# Thermal average of an error-function sticking curve

## Premises and conventions

I consider dissociative sticking of H₂ on a bare, flat Cu(111) surface. The quantity I want is the sticking probability of a thermal gas, given the sticking probability as a function of normal energy. My premises are these.

1. The gas is ideal and in equilibrium at temperature $T$, with number density $n$ and molecular mass $m$. Its velocities follow the Maxwell–Boltzmann distribution up to the surface.
2. Sticking depends on the velocity through the normal energy $E=mv^2/2$ alone, where $v$ is the velocity component towards the surface.
3. The curve is
$$S(E)=\frac A2\left[1+\operatorname{erf}\!\left(\frac{E-E_0}{W}\right)\right],\qquad 0<A\le 1,\quad E_0>0,\quad W>0 .$$
4. $A$, $E_0$ and $W$ do not change with the gas temperature. I hold the surface temperature fixed and apply the same curve to all internal states of the molecule.

Energies are per molecule, $k$ is the Boltzmann constant, and $\beta=1/(kT)$. With this convention for $W$, the derivative of $S$ is a Gaussian of standard deviation $W/\sqrt2$.

The thermal sticking probability $\bar S(T)$ is the flux of molecules that stick divided by the flux of molecules that arrive.

## Step 1: the normal energies of arriving molecules

The normal velocity component has the density
$$f(v)=\sqrt{\frac{m}{2\pi kT}}\;e^{-mv^2/(2kT)} .$$
The two parallel components enter as separate normalised factors. Since $S$ does not depend on them, they integrate to one.

Molecules with normal velocity $v>0$ arrive at a rate proportional to $v f(v)$. The total incident flux is therefore
$$J=n\int_0^\infty v f(v)\,dv=n\sqrt{\frac{kT}{2\pi m}}=\frac{p}{\sqrt{2\pi mkT}},$$
where the last form uses $p=nkT$.

Now I change variable with $dE=mv\,dv$:
$$n v f(v)\,dv=\frac{n}{\sqrt{2\pi mkT}}\;e^{-\beta E}\,dE .$$
Dividing by $J$ gives the normalised distribution of normal energies in the incident flux, $\beta e^{-\beta E}\,dE$. The factor $v$ in the flux has cancelled the $1/v$ from the change of variable, so no power of $E$ stands before the exponential. Hence
$$\bar S=\beta\int_0^\infty S(E)\,e^{-\beta E}\,dE .$$

## Step 2: from the curve to its derivative

I integrate by parts, using $\beta e^{-\beta E}=-\,d(e^{-\beta E})/dE$:
$$\bar S=\Big[-S(E)e^{-\beta E}\Big]_0^\infty+\int_0^\infty S'(E)e^{-\beta E}\,dE
=S(0)+\int_0^\infty S'(E)e^{-\beta E}\,dE .$$
The upper boundary term vanishes because $S\le A$. From $\operatorname{erf}'(x)=(2/\sqrt\pi)e^{-x^2}$,
$$S'(E)=\frac{A}{W\sqrt\pi}\,e^{-(E-E_0)^2/W^2},\qquad S(0)=\frac A2\operatorname{erfc}\!\left(\frac{E_0}{W}\right).$$

This form has a direct reading. A sharp threshold at energy $\varepsilon>0$ has the thermal average $\beta\int_\varepsilon^\infty e^{-\beta E}dE=e^{-\beta\varepsilon}$. The error-function curve is thus equivalent to a Gaussian spread of sharp thresholds, each weighted by its own Boltzmann factor. The term $S(0)$ collects the part of the Gaussian at negative energy, which acts as no threshold at all.

## Step 3: completing the square

I define the shifted energy
$$E^*=E_0-\frac{\beta W^2}{2}=E_0-\frac{W^2}{2kT}.$$
The total negative exponent in the integral is
$$\frac{(E-E_0)^2}{W^2}+\beta E=\frac{E^2-2EE^*+E_0^2}{W^2}
=\frac{(E-E^*)^2}{W^2}+\frac{E_0^2-E^{*2}}{W^2}.$$
The last term follows from the difference of two squares:
$$\frac{E_0^2-E^{*2}}{W^2}=\frac{(E_0-E^*)(E_0+E^*)}{W^2}
=\frac{\beta}{2}\left(2E_0-\frac{\beta W^2}{2}\right)=\beta E_0-\frac{\beta^2W^2}{4}.$$
It does not depend on $E$, so it comes out of the integral. I collect it in
$$S_G=A\exp\!\left[-\frac{E_0}{kT}+\frac{W^2}{4k^2T^2}\right].$$
The remaining Gaussian integral over $E>0$ is
$$\frac1{W\sqrt\pi}\int_0^\infty e^{-(E-E^*)^2/W^2}dE=\frac12\left[1+\operatorname{erf}\!\left(\frac{E^*}{W}\right)\right].$$
So, without any approximation beyond the premises,
$$\bar S=\frac A2\operatorname{erfc}\!\left(\frac{E_0}{W}\right)+\frac{S_G}{2}\left[1+\operatorname{erf}\!\left(\frac{E^*}{W}\right)\right].$$

## Step 4: the limit of a high threshold

I introduce the dimensionless quantities
$$a=\frac{E_0}{W},\qquad b=\frac{W}{2kT},\qquad d=\frac{E^*}{W}=a-b .$$
Then $S_G=A\,e^{-2ab+b^2}$. I also need the scaled function
$$\chi(x)=e^{x^2}\operatorname{erfc}(x)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-t^2-2xt}\,dt ,$$
whose integral form follows from the definition of erfc by shifting its integration variable by $x$. The integrand falls with $x$ at every $t>0$. Therefore $\chi$ is positive and decreasing, with $\chi(0)=1$.

Relative to $S_G$, the first term of $\bar S$ is
$$\frac12\operatorname{erfc}(a)\,e^{2ab-b^2}=\frac12\chi(a)\,e^{-(a-b)^2}=\frac12\chi(a)\,e^{-d^2}.$$
The second is $1-\frac12\operatorname{erfc}(d)=1-\frac12\chi(d)e^{-d^2}$. Their sum is
$$\frac{\bar S}{S_G}=1-\frac12e^{-d^2}\left[\chi(d)-\chi(a)\right].$$
For $d\ge0$ we have $0\le d<a$, so the bracket lies between 0 and 1. This gives strict bounds:
$$\left(1-\tfrac12e^{-d^2}\right)S_G<\bar S<S_G .$$

The two conditions $E_0\gg W$ and $E_0\gg W^2/(2kT)$ mean $a\gg1$ and $b/a\ll1$. Since $d=a(1-b/a)$, together they make $d\gg1$, and the bounds close on each other. The result is
$$\boxed{\;\bar S(T)\simeq A\exp\!\left[-\frac{E_0}{kT}+\frac{W^2}{4k^2T^2}\right]\;}$$

The second condition cannot be dropped. At fixed $E_0$ and $W$, $S_G$ has a minimum where $E^*=0$, which is at $kT=W^2/(2E_0)$, and it rises on further cooling. The true average cannot do this, because
$$-\frac{d\bar S}{d\beta}=\int_0^\infty E\,S'(E)\,e^{-\beta E}\,dE>0 .$$

## Step 5: the apparent activation energy

I define the apparent activation energy of the sticking probability by
$$E_a=-\frac{d\ln\bar S}{d\beta}=kT^2\frac{d\ln\bar S}{dT}.$$
Applied to $\ln S_G=\ln A-\beta E_0+\beta^2W^2/4$, this yields $E_0-\beta W^2/2=E^*$.

Two functions can be close while their slopes differ, so I check the slope of the full $\bar S$ as well. With the square completed as in Step 3,
$$-\frac{d\bar S}{d\beta}=\frac{S_G}{W\sqrt\pi}\int_0^\infty E\,e^{-(E-E^*)^2/W^2}dE
=S_G\left[E^*\left(1-\tfrac12\chi(d)e^{-d^2}\right)+\frac{W}{2\sqrt\pi}e^{-d^2}\right].$$
Here I wrote $E=E^*+(E-E^*)$; the second part integrates to the last term. Dividing by $\bar S$ and subtracting one, I find
$$\frac{E_a}{E^*}-1=\frac{\tfrac12e^{-d^2}\left[\dfrac{1}{\sqrt\pi\,d}-\chi(a)\right]}{1-\tfrac12e^{-d^2}\left[\chi(d)-\chi(a)\right]} .$$
This tends to zero as $d\to\infty$, so the slope converges too:
$$\boxed{\;E_a\simeq E_0-\frac{W^2}{2kT}\;}$$
The correction is positive for $d>0$. Dropping $e^{-t^2}$ from the integral for $\chi$ shows that $\chi(d)<1/(\sqrt\pi d)$, and $\chi(a)<\chi(d)$.

## Step 6: what the slope means

**Energy of the molecules that stick.** Write $\bar S=\beta I$ with $I=\int_0^\infty S e^{-\beta E}dE$. Then $-d\ln I/d\beta$ is the mean normal energy $\langle E\rangle_{\rm st}$ of the molecules that stick, and $-d\ln\beta/d\beta=-kT$. Hence
$$\langle E\rangle_{\rm st}=E_a+kT .$$
This holds for the full average, before the high-threshold limit is taken.

**Curvature and prefactor.** In the high-threshold limit, $d^2\ln S_G/d\beta^2=W^2/2>0$. The Arrhenius plot is convex, and its slope energy increases with temperature. A tangent to the plot, extended to $\beta=0$, has the intercept
$$\ln S_G+\beta E^*=\ln A-\frac{W^2}{4k^2T^2}.$$
The apparent prefactor is therefore $A\,e^{-b^2}$, which is smaller than the saturation value $A$. Combining $E^*$ with the prefactor $A$ would overestimate $S_G$ by the factor $e^{b^2}$. Combining $E_0$ with $A$ would underestimate it by the same factor.

**Rate at fixed pressure.** The sticking flux is $J\bar S$, and $J\propto\beta^{1/2}$ at fixed $p$. Its apparent activation energy is $E_a-kT/2$, so a slope taken from rates needs this correction before I compare it with $E^*$.

## Numerical illustration: a model of H₂ on Cu(111)

I take H₂ gas, of molecular mass 2.016 amu, at 700 K and 100 Pa above a bare model Cu(111) surface. The curve has an assumed saturation value $A=$ 0.3, an assumed midpoint $E_0=$ 0.6 eV and an assumed width $W=$ 0.15 eV. The results below belong to this model.

The thermal energy is $kT=$ 0.0603 eV. The shift of the activation energy is
$$\frac{W^2}{2kT}=\frac{W}{2kT}\,W=bW,$$
with $b=$ 1.24, which gives 0.187 eV. The other two dimensionless quantities are $a=$ 4 and $d=$ 2.76.

| Quantity | Value |
|---|---|
| Apparent activation energy $E^*$ | 0.413 eV |
| Thermal sticking $S_G$ | 6.74 × 10⁻⁵ |
| Sticking without the width term, $Ae^{-E_0/kT}$ | 1.44 × 10⁻⁵ |
| Factor due to the width, $e^{b^2}$ | 4.69 |
| Apparent prefactor $Ae^{-b^2}$ | 0.0639 |
| Mean normal energy of sticking molecules, $E^*+kT$ | 0.474 eV |

The bound of Step 4 limits the relative error of $S_G$ to 2.5 × 10⁻⁴. The full expression puts the actual relative excess of $S_G$ over $\bar S$, measured in units of $S_G$, at 1.4 × 10⁻⁵. The relative correction to the activation energy is 1.7 × 10⁻⁵. The minimum of $S_G$, where $E^*$ vanishes, lies at 218 K, below the chosen gas temperature.

The full average $\bar S$ and its high-threshold limit $S_G$ run together at high temperature and separate on cooling towards the minimum of $S_G$; below it $S_G$ rises again, while $\bar S$ keeps falling. Both are plotted against the gas temperature for fixed $A=$ 0.3, $E_0=$ 0.6 eV and $W=$ 0.15 eV, and the vertical line marks the temperature at which $E^*=0$.

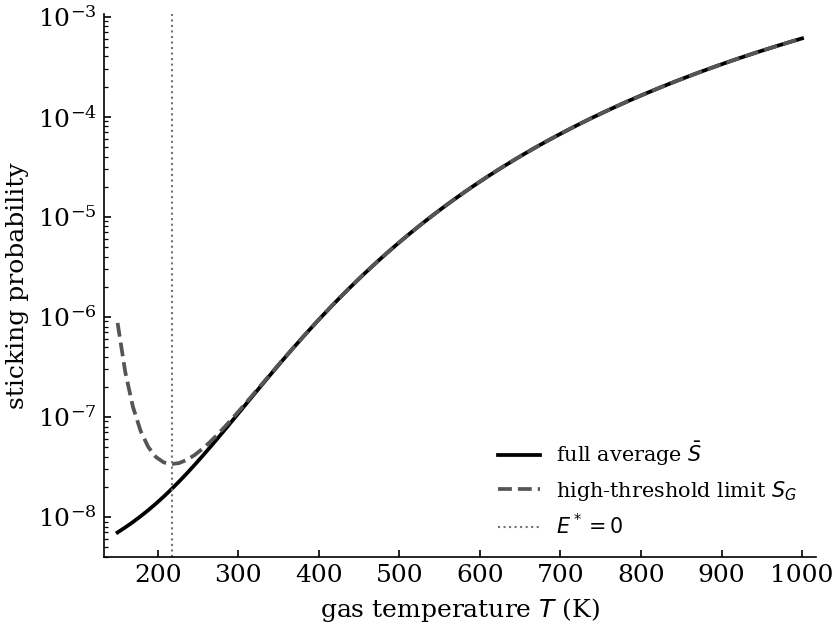

The incident flux is $J=$ 7.01 × 10²⁴ m⁻² s⁻¹. Multiplying by $S_G$, I obtain an initial dissociative sticking flux of 4.73 × 10²⁰ molecules m⁻² s⁻¹ on the bare model surface.